# A one-frequency lower bound on the Eliashberg transition temperature

The linearised Eliashberg equations form an infinite matrix problem. One diagonal element of that matrix bounds the transition temperature $T_c$ from below. At each **Predict**, write down your answer before you read on.

## 1. Premises and conventions

All frequencies are multiplied by $\hbar$ and quoted as energies. The fermionic Matsubara energies and their spacing are

$$\nu_n=\pi k_BT(2n+1),\qquad \theta=2\pi k_BT,\qquad n=0,\pm1,\pm2,\dots$$

The premises are:

1. The superconductor is isotropic, with a constant electronic density of states in an infinitely wide, particle-hole symmetric band.
2. The Coulomb pseudopotential vanishes, $\mu^*=0$.
3. The spectral function $\alpha^2F(\Omega)$ is non-negative, is not identically zero, and vanishes above some finite phonon energy. Its weight may be concentrated at a single energy. The coupling constant $\lambda=2\int_0^\infty \alpha^2F(\Omega)\,d\Omega/\Omega$ is finite.
4. The gap $\Delta_n$ is real, bounded and even in frequency, $\Delta_{-n-1}=\Delta_n$.

The phonon kernel is

$$\lambda_l=2\int_0^\infty\frac{\Omega\,\alpha^2F(\Omega)}{\Omega^2+(l\theta)^2}\,d\Omega,\qquad \lambda_{-l}=\lambda_l,\qquad \lambda_0=\lambda .$$

To first order in the gap, the Eliashberg equations are

$$Z_n=1+\frac{\pi k_BT}{\nu_n}\sum_{m=-\infty}^{\infty}\lambda_{n-m}\,\mathrm{sgn}\,\nu_m,$$

$$Z_n\Delta_n=\pi k_BT\sum_{m=-\infty}^{\infty}\lambda_{n-m}\frac{\Delta_m}{|\nu_m|}.$$

Here $T_c$ means the highest temperature at which these equations have a nonzero solution. Section 5 proves that it exists when $\lambda>1$.

The sums converge. With $A=2\int_0^\infty\Omega\,\alpha^2F\,d\Omega$, which is finite by premise 3, dropping $\Omega^2$ from the denominator of the kernel gives

$$\lambda_l<\frac{A}{l^2\theta^2}\qquad(l\ge1).$$

## 2. Work out the renormalisation

**Predict.** For $n\ge0$, the sum in $Z_n$ counts positive Matsubara energies with a plus sign and negative ones with a minus sign. Which kernel values survive?

Positive energies have $m\ge0$, so $n-m$ runs from $n$ down to $-\infty$. Since $\lambda_l$ is even, they contribute

$$\lambda_0+\sum_{l=1}^{n}\lambda_l+\sum_{l=1}^{\infty}\lambda_l .$$

Negative energies have $m\le-1$, so $n-m$ runs from $n+1$ to $\infty$. Their contribution is $-\sum_{l=n+1}^{\infty}\lambda_l$. Adding the two leaves a finite sum:

$$\sum_m\lambda_{n-m}\,\mathrm{sgn}\,\nu_m=\lambda_0+2\sum_{l=1}^{n}\lambda_l .$$

Because $\pi k_BT/\nu_n=1/(2n+1)$,

$$(2n+1)Z_n=2n+1+\lambda_0+2\sum_{l=1}^{n}\lambda_l .$$

At $n=0$ the last sum is empty, and $Z_0=1+\lambda_0$.

## 3. Turn the gap equation into a symmetric matrix

**Predict.** The factor $1/|\nu_m|$ stands on one side of the gap equation. Which new unknown makes the matrix symmetric?

Choose $u_n=\Delta_n/|2n+1|$. Then $\pi k_BT\,\Delta_m/|\nu_m|=u_m$, and for $n\ge0$ the gap equation becomes

$$(2n+1)Z_n\,u_n=\sum_{m=-\infty}^{\infty}\lambda_{n-m}u_m .$$

The gap is even, so $u_{-m-1}=u_m$. Each negative index $-m-1$ can therefore be folded onto $m\ge0$. Its kernel value is $\lambda_{n-(-m-1)}=\lambda_{n+m+1}$, and hence

$$(2n+1)Z_n\,u_n=\sum_{m=0}^{\infty}\left(\lambda_{n-m}+\lambda_{n+m+1}\right)u_m .$$

Moving everything to one side gives $\sum_{m\ge0}K_{nm}u_m=0$, with the real symmetric matrix

$$K_{nm}=\lambda_{n-m}+\lambda_{n+m+1}-\delta_{nm}\left[2n+1+\lambda_0+2\sum_{l=1}^{n}\lambda_l\right].$$

## 4. Read off the lowest element

The index $n=0$ stands for the pair of Matsubara energies $\pm\pi k_BT$. The simplest trial vector puts all its weight there: $u=(1,0,0,\dots)$.

**Predict.** What is $K_{00}$, and does $\lambda_0$ appear in it?

Insert $n=m=0$:

$$K_{00}=\lambda_0+\lambda_1-(1+\lambda_0)=\lambda_1-1 .$$

The zero-transfer term $\lambda_0$ cancels: it enters the pairing and the renormalisation with equal size. What remains is scattering between $+\pi k_BT$ and $-\pi k_BT$, with energy transfer $\theta=2\pi k_BT$.

The two other elements needed below follow in the same way:

$$K_{01}=\lambda_1+\lambda_2,\qquad K_{11}=\lambda_3-2\lambda_1-3 .$$

## 5. Why this element bounds $T_c$

A trial vector bounds an eigenvalue of $K$. To turn that into a bound on temperature, we need three facts about the largest eigenvalue $\kappa(T)$.

### Fact 1: $\kappa$ exists and is continuous

Write $K=-D+B$, where $D$ is diagonal with entries $2n+1$. Let $S=\sum_{l\ge1}\lambda_l$. The sum over $m$ of $\lambda_{n-m}+\lambda_{n+m+1}$ is $\lambda_0+2S$, since the folded terms restore the full sum over all integers. The entries of $B$ are these terms, with $\lambda_0+2\sum_{l=1}^n\lambda_l$ subtracted on the diagonal. The absolute row sums of $B$ are thus at most $4S$.

For a symmetric matrix the largest absolute row sum bounds the operator norm, so $B$ is bounded. The entries of $D$ grow without limit, so $K$ has discrete eigenvalues and a largest one, given by the Rayleigh principle:

$$\kappa(T)=\max_{\sum u_n^2=1}\ \sum_{n,m\ge0}u_nK_{nm}u_m .$$

The maximum runs over vectors for which $Du$ is square-summable. For two temperatures $T$ and $T'$, the same row-sum estimate gives

$$|\kappa(T)-\kappa(T')|\le4\sum_{l\ge1}|\lambda_l(T)-\lambda_l(T')| .$$

As $T'\to T>0$ each term vanishes, and all terms stay below a fixed multiple of $1/l^2$. The sum therefore vanishes too, and $\kappa$ is continuous.

Solutions of the gap equation are the same thing as zero eigenvectors of $K$. A bounded $\Delta_n$ makes $u_n=\Delta_n/(2n+1)$ square-summable, and $Ku=0$ means $Du=Bu$, so $Du$ is square-summable as well. Conversely, a zero eigenvector gives $\Delta=Du$, which is bounded.

### Fact 2: $\kappa$ is negative at high temperature

**Predict.** The off-diagonal elements of $K$ are positive. How can row sums bound $\kappa$ from above?

Use $2u_nu_m\le u_n^2+u_m^2$ in every off-diagonal term. By the symmetry of $K$,

$$\sum_{n,m}u_nK_{nm}u_m\le\sum_n R_nu_n^2,\qquad R_n=\sum_{m\ge0}K_{nm}.$$

The row sum follows from the sum over $m$ found under Fact 1:

$$R_n=2S-2\sum_{l=1}^{n}\lambda_l-(2n+1)=2\sum_{l=n+1}^{\infty}\lambda_l-(2n+1).$$

It decreases with $n$, so the largest is $R_0=2S-1$. With $\lambda_l<A/(l^2\theta^2)$ and $\sum_{l\ge1}l^{-2}=\pi^2/6$,

$$\kappa(T)\le2S-1<\frac{\pi^2A}{3\theta^2}-1=\frac{A}{12(k_BT)^2}-1 .$$

Thus $\kappa<0$ whenever $k_BT\ge\sqrt{A/12}$.

### Fact 3: $\kappa$ is positive where $\lambda_1=1$

As $T$ rises from zero to infinity, $\lambda_1(T)$ falls continuously and strictly from $\lambda$ to $0$. If $\lambda>1$, there is one temperature $T_0$ with $\lambda_1(T_0)=1$. There $K_{00}=0$, and the Rayleigh principle gives $\kappa(T_0)\ge0$.

**Predict.** Can $\kappa(T_0)$ be zero?

Look at the upper left block of $K$ at $T_0$:

$$\begin{pmatrix}0&K_{01}\\K_{01}&K_{11}\end{pmatrix},\qquad \det=-K_{01}^2<0 .$$

A negative determinant means one positive and one negative eigenvalue. The eigenvector of the positive one, padded with zeros, is a trial vector with a positive Rayleigh quotient. Hence $\kappa(T_0)>0$.

### Put the facts together

The continuous function $\kappa$ is positive at $T_0$ and negative for all $k_BT\ge\sqrt{A/12}$. It therefore has a highest zero, and this zero lies above $T_0$. At that temperature the gap equation has a nonzero solution. At every higher temperature all eigenvalues of $K$ are negative and there is none. The highest zero is $T_c$, so

$$T_c>T_0,\qquad 2\int_0^\infty\frac{\Omega\,\alpha^2F(\Omega)}{\Omega^2+(2\pi k_BT_0)^2}\,d\Omega=1\qquad(\lambda>1).$$

This is the one-frequency lower bound. For $\lambda\le1$ the condition has no solution at $T_0>0$, and this trial vector gives no bound.

## 6. One Einstein mode

Place all spectral weight at one phonon energy $\omega_E$:

$$\alpha^2F(\Omega)=\frac{\lambda\omega_E}{2}\,\delta(\Omega-\omega_E).$$

The prefactor reproduces the definition of $\lambda$, since $2\int\alpha^2F\,d\Omega/\Omega=\lambda$. The kernel and the constant $A$ become

$$\lambda_l=\frac{\lambda\,\omega_E^2}{\omega_E^2+(l\theta)^2},\qquad A=\lambda\omega_E^2 .$$

**Predict.** Set $\lambda_1=1$ and solve for the temperature. How does it grow with $\lambda$?

The condition reads $\lambda\omega_E^2=\omega_E^2+(2\pi k_BT_0)^2$, so $2\pi k_BT_0=\omega_E\sqrt{\lambda-1}$. Together with the upper estimate from Fact 2,

$$\boxed{\ \frac{\omega_E}{2\pi}\sqrt{\lambda-1}\;<\;k_BT_c\;<\;\omega_E\sqrt{\frac{\lambda}{12}}\ }\qquad(\lambda>1).$$

**Predict.** Hold $\omega_E$ fixed and increase $\lambda$. Can $T_c$ level off?

It cannot. Name any temperature $T$. Every coupling $\lambda>1+(2\pi k_BT/\omega_E)^2$ makes the lower bound exceed $T$, and so $T_c>T$. Within the stated premises $T_c$ does not saturate. Both bounds become proportional to $\sqrt\lambda$ as $\lambda\to\infty$, so $T_c$ is confined between two multiples of $\omega_E\sqrt\lambda$ in that limit.

## 7. Numerical illustration: a single-mode LaH$_{10}$ model

Take a model labelled LaH$_{10}$, with an assumed coupling $\lambda=$ 2.5 and one mode at an assumed energy $\omega_E=$ 100 meV, and keep $\mu^*=0$. The results belong to this model, not to the compound.

**Predict.** Is the coupling large enough for a bound, and what thermal energy does it give?

Since $\lambda>1$, a bound exists:

$$k_BT_0=\frac{\omega_E}{2\pi}\sqrt{\lambda-1}.$$

This equals 19.5 meV, or $T_0=$ 226 K. The upper estimate $\omega_E\sqrt{\lambda/12}$ corresponds to 530 K. The model's $T_c$ lies between these two temperatures.

Now check that $\kappa$ is positive at $T_0$. There $\lambda_1=1$, while $\lambda_2=$ 0.357 and $\lambda_3=$ 0.172. The larger eigenvalue of the two-frequency block is

$$\kappa_2=\frac{K_{11}+\sqrt{K_{11}^2+4K_{01}^2}}{2},$$

which equals 0.355. It is positive, as Fact 3 requires.

The same block sharpens the bound. Above $T_0$ we have $K_{00}<0$, and $K_{11}<0$ because $\lambda_3<\lambda_1$. The trace of the block is then negative, so where its determinant vanishes its larger eigenvalue is zero. At such a temperature $T_1$ the Rayleigh principle gives $\kappa(T_1)\ge0$, and therefore $T_c\ge T_1$. Solving

$$(\lambda_1-1)(\lambda_3-2\lambda_1-3)=(\lambda_1+\lambda_2)^2$$

between $T_0$ and the upper estimate gives $T_1=$ 278 K. For this model, one Matsubara pair proves $T_c>$ 226 K, and two pairs raise the lower bound to 278 K.

Sharpening the bound from one Matsubara pair to two is shown here as a function of $\lambda$, together with the upper estimate, for fixed $\omega_E=$ 100 meV and $\mu^*=0$. The second pair raises the lower bound over the whole plotted range, and most visibly near $\lambda=1$, where $T_0$ falls to zero but $T_1$ stays finite. The model's $T_c$ lies between the curve for $T_1$ and the upper estimate, and both rise with $\lambda$.

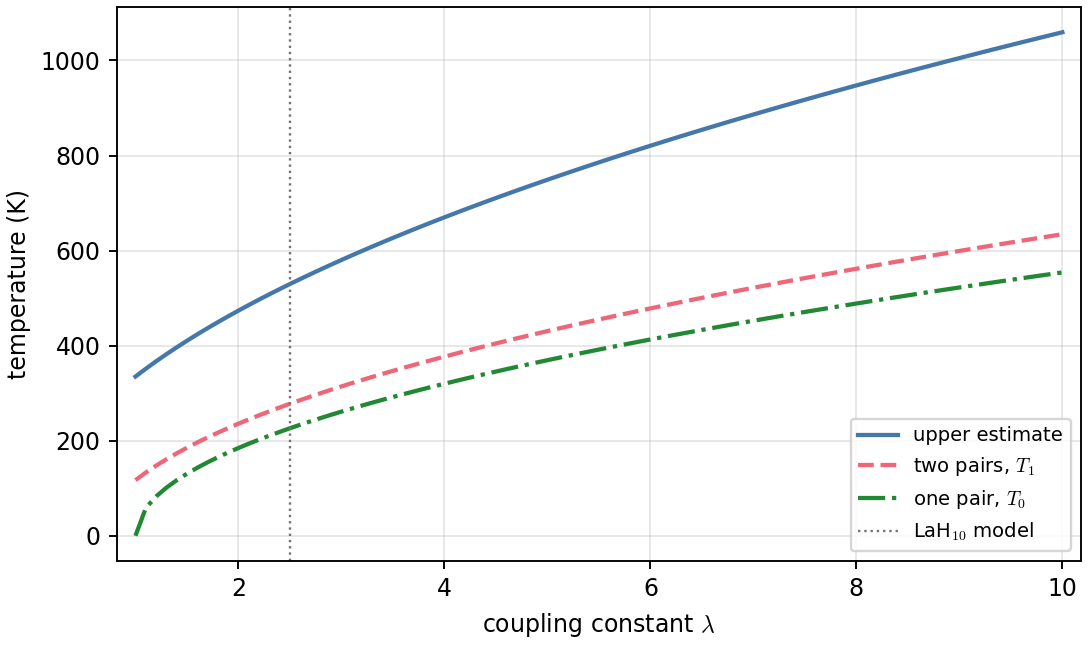

